\appendix
\section{Thermoelastic damping of a round microbeam}

\subsection{A wrong attempt}

\textbf{The result of this subsection is wrong.} It gives a round wire the thermal mode and the modal weight of a rectangular beam.

A long wire of diameter $d$ bends with curvature $\kappa(t)=\mathrm{Re}(\kappa_0 e^{i\omega t})$. Let $y$ be the distance from the neutral plane in the bending direction, so that the axial strain is $y\kappa$. The premises are: axial stress alone, Fourier conduction within the cross-section, no axial heat flow, and an insulated surface. With isothermal Young's modulus $E$, linear expansion coefficient $\alpha$, mean absolute temperature $T$ and temperature deviation $\theta$, the stress is
\begin{equation}
\sigma = E\,(y\kappa-\alpha\theta).
\label{eq:stress}
\end{equation}
With heat capacity $C_p$ per volume at constant stress and thermal conductivity $k$, the linearised entropy balance is
\begin{equation}
C_p\dot\theta+\alpha T\dot\sigma = k\nabla^2\theta .
\label{eq:entropy}
\end{equation}
Inserting Eq.~(\ref{eq:stress}) multiplies $C_p\dot\theta$ by $1-D$, where $D=E\alpha^2T/C_p$. To leading order in $D$, with diffusivity $\chi=k/C_p$,
\begin{equation}
\dot\theta-\chi\nabla^2\theta=-\frac{E\alpha T}{C_p}\,y\,\dot\kappa .
\label{eq:heat}
\end{equation}

Expand $\theta$ and $y$ in modes $\phi_n$ that satisfy $-\nabla^2\phi_n=\lambda_n\phi_n$ in the cross-section and have zero normal derivative on its boundary. With $\tau_n=1/(\chi\lambda_n)$, each mode responds with the factor $i\omega\tau_n/(1+i\omega\tau_n)$. The bending moment $\int y\sigma\,dA$ then has the complex amplitude
\begin{equation}
M=EI\kappa_0\Bigl[1+D\sum_n w_n\frac{i\omega\tau_n}{1+i\omega\tau_n}\Bigr],
\qquad
w_n=\frac{\bigl(\int y\phi_n\,dA\bigr)^2}{I\int\phi_n^2\,dA},
\label{eq:moment}
\end{equation}
where $I=\int y^2\,dA$. Define $Q^{-1}$ as the energy lost per cycle divided by $2\pi$ times the peak stored energy. For real $\kappa_0$ this is $\mathrm{Im}\,M/(EI\kappa_0)$ to leading order in $D$:
\begin{equation}
Q^{-1}=D\sum_n w_n\frac{\omega\tau_n}{1+\omega^2\tau_n^2}.
\label{eq:sum}
\end{equation}

The attempt now takes the lowest transverse mode as
\begin{equation}
\phi_1=\sin(\pi y/d),
\label{eq:faulty}
\end{equation}
with the rectangular-beam weight $w_1=96/\pi^4$. It arrives at
\begin{equation}
Q^{-1}_{\mathrm{wrong}}=\frac{96}{\pi^4}\,D\,\frac{\omega\tau_b}{1+\omega^2\tau_b^2},
\qquad \tau_b=\frac{d^2}{\pi^2\chi}.
\label{eq:wrong}
\end{equation}

The numbers refer to a model diamond microbeam with its axis along $[100]$, diameter 10 $\mu$m, vibrating at 1 MHz and 300 K. The elastic constants $C_{11}=$ 1079 GPa and $C_{12}=$ 124 GPa are compiled values (Ioffe Institute), taken here as isothermal. For axial stress along a cube axis they give
\begin{equation}
E=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}},
\label{eq:young}
\end{equation}
which is 1050 GPa. Assumed parameters of the model are $\alpha=$ 1 ppm/K, $C_p=$ 1.8 J/(cm$^3$\,K) and $\chi=$ 10 cm$^2$/s. Then $D$ is 176 ppm, $\tau_b$ is 10.1 ns, and the attempt returns $Q^{-1}_{\mathrm{wrong}}=$ 11.0 ppm.

\subsection{The symptom}

Every term in Eq.~(\ref{eq:sum}) is non-negative, so a truncated sum cannot exceed the full one. The slow limit of the full sum follows without any modes. For $\omega\to0$ the term $\dot\theta$ drops out of Eq.~(\ref{eq:heat}), and $\theta=-(E\alpha T/C_p)\,\dot\kappa\,g/\chi$, where $-\nabla^2g=y$ with zero normal derivative at the surface. In polar coordinates with $y=r\sin\vartheta$ and radius $a=d/2$, the solution with zero mean is
\begin{equation}
g=\frac{3a^2r-r^3}{8}\,\sin\vartheta .
\label{eq:g}
\end{equation}
The moment of this temperature field gives
\begin{equation}
\lim_{\omega\to0}\frac{Q^{-1}}{D\omega}
=\frac{1}{\chi I}\int y\,g\,dA
=\frac{7a^2}{24\chi}
=\frac{7}{96}\frac{d^2}{\chi}.
\label{eq:slow}
\end{equation}
The coefficient of $d^2/\chi$ is 0.0729. Equation~(\ref{eq:wrong}) gives $96/\pi^6=$ 0.0999 instead. One mode appears to dissipate more than all modes together, which is impossible.

\subsection{The faulty line}

The error enters at Eq.~(\ref{eq:faulty}). On the surface of the wire the normal derivative of that function is
\begin{equation}
\left.\frac{\partial\phi_1}{\partial r}\right|_{r=a}
=\frac{\pi}{d}\,\sin\vartheta\,\cos\!\Bigl(\frac{\pi}{2}\sin\vartheta\Bigr).
\label{eq:flux}
\end{equation}
It vanishes only where $\vartheta$ is a multiple of $\pi/2$. Elsewhere heat would cross the insulated surface, so the function is not a mode of the wire. The weight $96/\pi^4$ fails with it, because its integrals run over a rectangle.

For a rectangular beam of thickness $h$ in the bending direction, $\sin(\pi y/h)$ does satisfy the boundary condition. Equation~(\ref{eq:wrong}) with $d$ replaced by $h$ is then the correct one-mode result, and this mode carries 98.6 percent of the relaxation strength $D$.

\subsection{The mended derivation}

Equations~(\ref{eq:stress})--(\ref{eq:sum}) hold for the wire as they stand. Since $y=r\sin\vartheta$, modes with any other angular dependence have zero weight. The contributing modes are
\begin{equation}
\phi_n=J_1(q_nr/a)\,\sin\vartheta,\qquad J_1'(q_n)=0,\qquad
\tau_n=\frac{a^2}{q_n^2\chi}=\frac{d^2}{4q_n^2\chi}.
\label{eq:modes}
\end{equation}
The smallest positive root is $q_1=$ 1.8412. The recurrence $J_2(q)=J_1(q)/q-J_1'(q)$ reduces to $J_2(q_n)=J_1(q_n)/q_n$ at the roots. With $x=r/a$ the two radial integrals are therefore
\begin{equation}
\int_0^1x^2J_1(q_nx)\,dx=\frac{J_2(q_n)}{q_n}=\frac{J_1(q_n)}{q_n^2},
\qquad
\int_0^1xJ_1^2(q_nx)\,dx=\frac{1}{2}\Bigl(1-\frac{1}{q_n^2}\Bigr)J_1^2(q_n).
\label{eq:integrals}
\end{equation}
The angular integrals each give $\pi$, and $I=\pi a^4/4$. Equation~(\ref{eq:moment}) becomes
\begin{equation}
w_n=\frac{4\,J_1^2(q_n)/q_n^4}{\frac{1}{2}(1-1/q_n^2)\,J_1^2(q_n)}
=\frac{8}{q_n^2(q_n^2-1)}.
\label{eq:weight}
\end{equation}
By completeness of the modes $\sum_nw_n=1$, so the total strength is again $D$. The lowest mode carries 98.7 percent of it. Keeping this mode alone,
\begin{equation}
Q^{-1}=\frac{8D}{q_1^2(q_1^2-1)}\,\frac{\omega\tau_1}{1+\omega^2\tau_1^2},
\qquad \tau_1=\frac{d^2}{4q_1^2\chi}.
\label{eq:right}
\end{equation}
Its slow-limit coefficient is 0.0728, which lies below the full value $7/96$, as a truncated sum must.

\subsection{Size of the error}

For the model microbeam $\tau_1$ is 7.37 ns, and Eq.~(\ref{eq:right}) gives $Q^{-1}=$ 8.02 ppm. The attempt gave 11.0 ppm, which is too large by 36.9 percent. Both formulas are proportional to $D$, so this relative error does not depend on $E$, $\alpha$ or $C_p$ at fixed $\chi$.

The sign of the error depends on frequency. For $\omega\tau_b\gg1$ and $\omega\tau_1\gg1$ the ratio of the two one-mode formulas tends to
\begin{equation}
\frac{Q^{-1}_{\mathrm{wrong}}}{Q^{-1}}\to\frac{96}{\pi^4}\,\frac{\tau_1}{w_1\tau_b},
\label{eq:fast}
\end{equation}
which is 0.726. The wrong formula then lies below the mended one. It also puts the damping maximum, at $\omega\tau=1$, at 15.7 MHz instead of 21.6 MHz.

$Q^{-1}$ from the wrong formula, Eq.~(\ref{eq:wrong}), and from the mended one-mode formula, Eq.~(\ref{eq:right}), is plotted against frequency for the model microbeam, with $d=$ 10 $\mu$m, $\chi=$ 10 cm$^2$/s and $D=$ 176 ppm held fixed. The wrong curve is too high at low frequency, crosses the mended one between the two maxima and is too low beyond. The two peaks are almost equally high, so the error appears mainly as a shift in frequency.

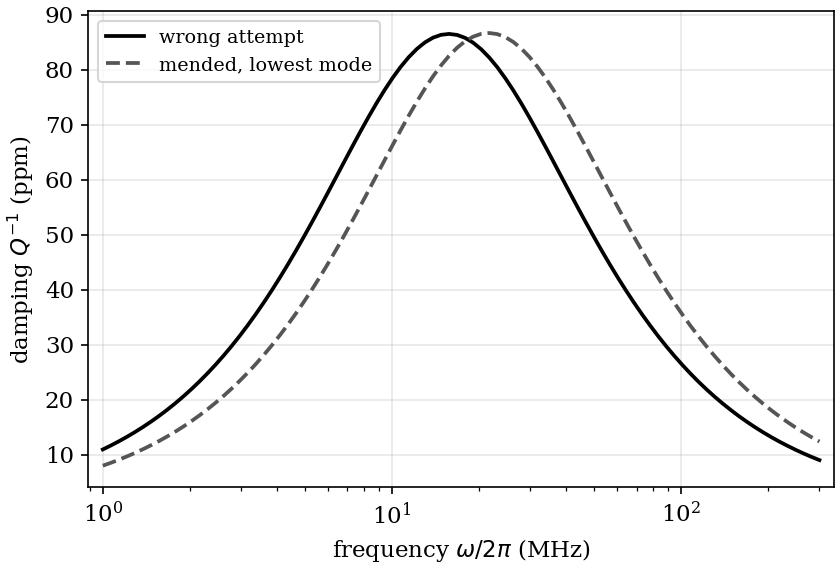

